# Fragment orbital on a band: projected density of states and split-off levels

**Model and conventions.** Electrons are independent and all orbitals are orthonormal. A fragment orbital $|a\rangle$ of energy $\varepsilon_a$ couples through a real matrix element $V\neq0$ to one normalised orbital $|1\rangle$ of a solid with Hamiltonian $H_B$:

$$H=\varepsilon_a|a\rangle\langle a|+V\big(|a\rangle\langle1|+|1\rangle\langle a|\big)+H_B .$$

The projected densities of states, per spin, are

$$n_a(E)=\langle a|\delta(E-H)|a\rangle,\qquad g(E)=\langle1|\delta(E-H_B)|1\rangle .$$

Both integrate to 1 by completeness. Thus $g$ is the local density of states on the coupling orbital of the uncoupled solid. It is taken to be smooth and positive inside one finite energy interval, the band, and zero outside. We use

$$\frac1{x+i0}=\mathcal P\frac1x-i\pi\delta(x),$$

where $\mathcal P$ denotes the principal value.

## Problem 1. Eliminating the solid

Find $G_a(z)=\langle a|(z-H)^{-1}|a\rangle$ and from it $n_a(E)$, inside and outside the band.

**Solution.** Write $(z-H)^{-1}|a\rangle=G_a|a\rangle+|\chi\rangle$, with $|\chi\rangle$ in the solid. Apply $z-H$ and project on the fragment and on the solid:

$$(z-\varepsilon_a)G_a-V\langle1|\chi\rangle=1,\qquad (z-H_B)|\chi\rangle=VG_a|1\rangle .$$

Solve the second equation for $|\chi\rangle$ and insert it in the first:

$$G_a(z)=\frac1{z-\varepsilon_a-V^2G_s(z)},\qquad G_s(z)=\langle1|(z-H_B)^{-1}|1\rangle=\int\frac{g(E')\,dE'}{z-E'} .\tag{1}$$

At $z=E+i0$ we have $V^2G_s=\Lambda-i\Delta$, with

$$\Delta(E)=\pi V^2g(E),\qquad \Lambda(E)=\frac1\pi\,\mathcal P\!\int\frac{\Delta(E')}{E-E'}\,dE' .\tag{2}$$

The shift $\Lambda$ is the Hilbert transform of the width $\Delta$, with the sign convention of (2). Since $n_a=-\operatorname{Im}G_a(E+i0)/\pi$, inside the band

$$n_a(E)=\frac1\pi\,\frac{\Delta(E)}{[E-\varepsilon_a-\Lambda(E)]^2+\Delta(E)^2} .\tag{3}$$

Outside the band $\Delta=0$, and the spectrum consists of the poles of $G_a$. Each pole is a **split-off level** $E_s$ and adds a term $Z_s\,\delta(E-E_s)$ to $n_a$. Its position and its residue, the weight on $|a\rangle$, follow from (1):

$$E_s-\varepsilon_a-\Lambda(E_s)=0,\qquad Z_s=\frac1{1-\Lambda'(E_s)} .\tag{4}$$

## Problem 2. The end of a Hückel chain

Let the solid be a semi-infinite chain of sites $1,2,3,\dots$ with nearest-neighbour resonance integral $\beta\ne0$. Its site energy is the zero of energy. Put $b=|\beta|$ and find $g$, $\Delta$ and $\Lambda$.

**Solution.** Site 1 is itself a fragment, of energy 0, coupled by $\beta$ to an identical semi-infinite chain. Equation (1) therefore gives

$$G_s=\frac1{z-b^2G_s}.$$

Substitute $z=b(y+1/y)$ with $|y|>1$, which covers the complex plane apart from the segment $[-2b,2b]$. The quadratic for $G_s$ has the roots $y/b$ and $1/(by)$. The condition $G_s\to1/z$ at large $|z|$ selects

$$G_s=\frac1{by},\qquad z=b\left(y+\frac1y\right).\tag{5}$$

As $z$ approaches the segment from above, $y\to e^{i\theta}$ with $0<\theta<\pi$ and $E=2b\cos\theta$. Then $G_s=(\cos\theta-i\sin\theta)/b$, so for $|E|<2b$

$$g=\frac{\sqrt{4b^2-E^2}}{2\pi b^2},\qquad \Delta=\frac{V^2\sqrt{4b^2-E^2}}{2b^2},\qquad \Lambda=\frac{V^2E}{2b^2}.\tag{6}$$

The band is a semi-ellipse with edges $\pm2b$. For $|E|>2b$, $y$ is real, $\Delta=0$ and

$$\Lambda=\frac{V^2}{by}=\frac{V^2}{2b^2}\left[E-\operatorname{sgn}(E)\sqrt{E^2-4b^2}\right].$$

Both forms of $\Lambda$ give the finite edge values $\Lambda(\pm2b)=\pm V^2/b$.

## Problem 3. When does a level split off?

Count the solutions of (4) above and below the band of the chain.

**Solution.** Let $f(E)=E-\varepsilon_a-\Lambda(E)$. Outside the band

$$f'(E)=1+V^2\int\frac{g(E')\,dE'}{(E-E')^2}>1,$$

and $f\to\pm\infty$ as $E\to\pm\infty$. Hence there is at most one root on each side. A root lies above the band if and only if $f(2b)<0$, and below it if and only if $f(-2b)>0$. With the edge values of $\Lambda$:

$$\text{above: }\ \frac{V^2}{|\beta|}>2|\beta|-\varepsilon_a,\qquad\quad \text{below: }\ \frac{V^2}{|\beta|}>2|\beta|+\varepsilon_a .\tag{7}$$

Three consequences follow.

- For an off-centre level inside the band, a state splits off first at the nearer edge as $|V|$ grows.
- For a level outside the band, the condition on its own side holds for every $V\ne0$.
- For a centred level, $\varepsilon_a=0$, both states appear together, for $V^2>2\beta^2$.

## Problem 4. Energies, weights and bonding character

Define $\eta=\varepsilon_a/b$ and $\lambda=V^2/b^2$. Find the split-off levels in closed form, their wavefunctions, and whether they are bonding or antibonding.

**Solution.** By (5), the pole condition reads $y+1/y-\eta-\lambda/y=0$, that is

$$y^2-\eta y+1-\lambda=0,\qquad y_\pm=\tfrac12\left[\eta\pm\sqrt{\eta^2+4(\lambda-1)}\right].\tag{8}$$

The product of the roots is $1-\lambda<1$, so they cannot both exceed $1$ or both lie below $-1$. When the corresponding condition (7) holds, the upper state therefore belongs to $y_+>1$ and the lower state to $y_-<-1$.

From $\Lambda=\lambda b/y$ and $dE/dy=b(1-1/y^2)$ we get $\Lambda'=-\lambda/(y^2-1)$. Thus

$$E_\pm=b\left(y_\pm+\frac1{y_\pm}\right),\qquad Z_\pm=\frac{y_\pm^2-1}{y_\pm^2-1+\lambda}.\tag{9}$$

The real amplitudes

$$c_1=\frac{V}{by}\,c_a,\qquad c_{j+1}=\frac{\beta}{by}\,c_j$$

satisfy the secular equations on all chain sites, and the equation on the fragment reduces to (8). They fall in magnitude by a factor $|y|$ per site, so the state is localised at the chain end. The geometric series gives

$$\sum_{j\ge1}c_j^2=\frac{\lambda\,c_a^2}{y^2-1},$$

and normalisation returns $c_a^2=Z$, as in (9). At a threshold of (7), $|y|\to1$: the decay length diverges and $Z\to0$.

The fragment–solid bond contributes to the energy of the state the amount

$$2Vc_ac_1=\frac{2V^2Z}{by}.$$

This has the sign of $y$. The lower state is bonding and the upper state antibonding.

## Problem 5. The weight left in the band

Write (3) explicitly for the chain. For a centred level, integrate it and verify that the total weight is 1.

**Solution.** Put $u=E/b$ and insert (6). The denominator of (3), divided by $b^2$, is

$$\left[\left(1-\tfrac\lambda2\right)u-\eta\right]^2+\tfrac{\lambda^2}4(4-u^2).$$

Expanding it gives, for $|u|<2$,

$$n_a(E)=\frac{\lambda}{2\pi b}\,\frac{\sqrt{4-u^2}}{(1-\lambda)u^2-\eta(2-\lambda)u+\eta^2+\lambda^2}.\tag{10}$$

For $\eta=0$ and $\lambda=1$ the fragment is one more chain site, and (10) reduces to $g$.

Call the band weight $W=\int_{-2b}^{2b}n_a\,dE$. For $\eta=0$ substitute $u=2\sin\varphi$, which turns the denominator of (10) into $\lambda^2\cos^2\varphi+(\lambda-2)^2\sin^2\varphi$. With $t=\tan\varphi$ and partial fractions,

$$W=\frac{2\lambda}\pi\int_{-\infty}^{\infty}\frac{dt}{(1+t^2)\,[\lambda^2+(\lambda-2)^2t^2]}=\frac2{\lambda+|\lambda-2|}.$$

For $\lambda\le2$, $W=1$: the band holds the whole orbital. For $\lambda>2$, equation (8) gives $y_\pm^2=\lambda-1$, and

$$E_\pm=\pm\frac{V^2}{\sqrt{V^2-\beta^2}},\qquad Z_\pm=\frac{\lambda-2}{2(\lambda-1)},\qquad W=\frac1{\lambda-1}.$$

Hence $W+Z_++Z_-=1$. The band starts to lose weight at the threshold $V^2=2\beta^2$ found in Problem 3.

As $\lambda\to\infty$, $E_\pm/|V|\to\pm1$, $Z_\pm\to\tfrac12$ and $W\to0$. These are the levels and weights of a diatomic molecule built from $|a\rangle$ and $|1\rangle$.

## Problem 6. H 1s on the Ni d band

Represent the Ni d band by one spin-degenerate chain, with $|1\rangle$ the combination of d orbitals to which H 1s couples. The temperature is zero, and $\varepsilon_a$ is a fixed effective level, independent of its occupation. The work function of polycrystalline Ni is $\Phi$ = 5.02 eV (compiled value, Tran 2019). The following are assumed model parameters:

- $b$ = 1 eV, giving a band width of 4.0 eV;
- a Fermi level $E_F$ = 1.5 eV above the band centre;
- an effective 1s level $\varepsilon_{\rm vac}$ = −8 eV relative to the vacuum level;
- three couplings, $|V|$ = 0.5, 1.5 and 3 eV.

Find the threshold couplings, the split-off levels, the distribution of the 1s weight and the 1s population.

**Solution.** The band centre lies $\Phi+E_F$ below the vacuum level. Measured from that centre, the 1s level is

$$\varepsilon_a=\varepsilon_{\rm vac}+\Phi+E_F ,$$

which equals −1.48 eV and lies in the lower half of the band. By (7):

- the bonding state splits off for $|V|>\sqrt{b(2b+\varepsilon_a)}$ = 0.721 eV;
- the antibonding state splits off for $|V|>\sqrt{b(2b-\varepsilon_a)}$ = 1.87 eV.

The three couplings therefore give no, one and two split-off states.

Since $E_F$ lies inside the band, a lower split-off state is filled and an upper one is empty. Counting both spins, the 1s population is

$$N_a=2\left[Z_-+\int_{-2b}^{E_F}n_a(E)\,dE\right],$$

with $Z_-=0$ if there is no lower state. Equations (8) and (9) and numerical integration of (10) give the following values for the model.

| $\lvert V\rvert$ (eV) | $E_--E_F$ (eV) | $E_+-E_F$ (eV) | $Z_-$ | $W$ | $Z_+$ | $N_a$ |
|---|---|---|---|---|---|---|
| 0.5 | none | none | 0 | 1.000 | 0 | 1.996 |
| 1.5 | -4.06 | none | 0.597 | 0.403 | 0 | 1.885 |
| 3 | -5.44 | 1.14 | 0.580 | 0.125 | 0.295 | 1.379 |

In each row $Z_-+W+Z_+=1$.

At the weakest coupling the 1s level is broadened within the d band, and nearly all of its weight lies below $E_F$. At the intermediate coupling more than half of the weight sits in a bonding state below the band.

The band weight $W$ has two kinks as $|V|$ grows: it drops from 1 at 0.721 eV, where $Z_-$ rises steeply from zero, and bends down again at 1.87 eV, where $Z_+$ sets in. The three weights are plotted against $|V|$ at fixed $\varepsilon_a$ = −1.48 eV and $b$ = 1 eV. Beyond the second threshold $Z_-$ changes little, so the antibonding state gains its weight mainly from the band.

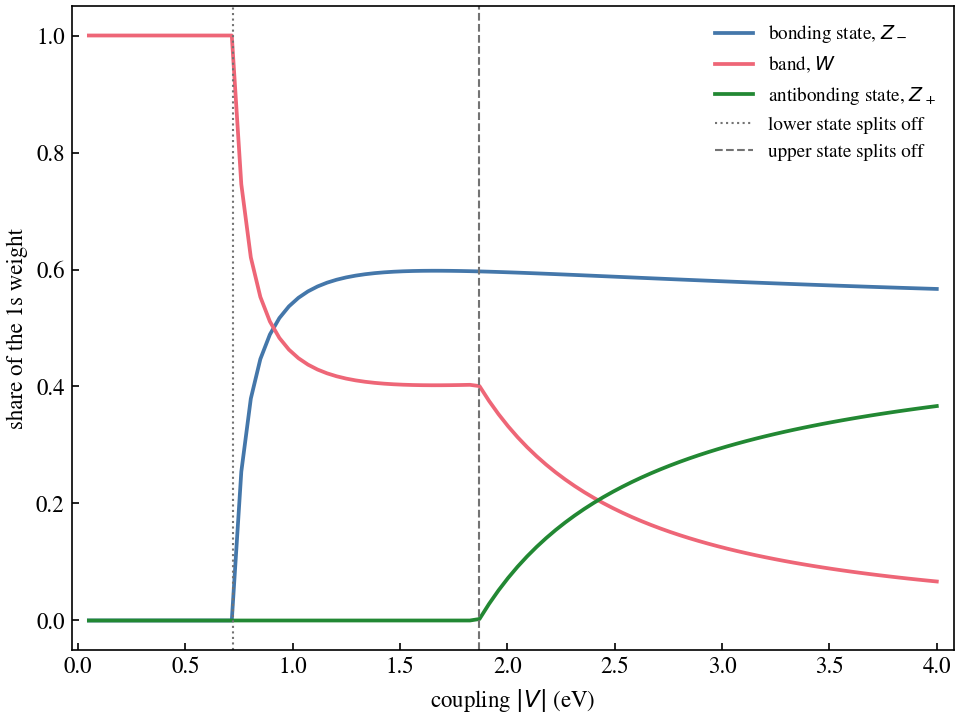

At the strongest coupling the model has a localised H–Ni bonding and antibonding pair, separated by 6.58 eV, which carries 87.5 % of the 1s weight. The empty antibonding state accounts for 95 % of the unoccupied 1s weight. The net charge on H, $1-N_a$ in units of the elementary charge, goes from -1.00 at the weakest coupling to -0.38 at the strongest.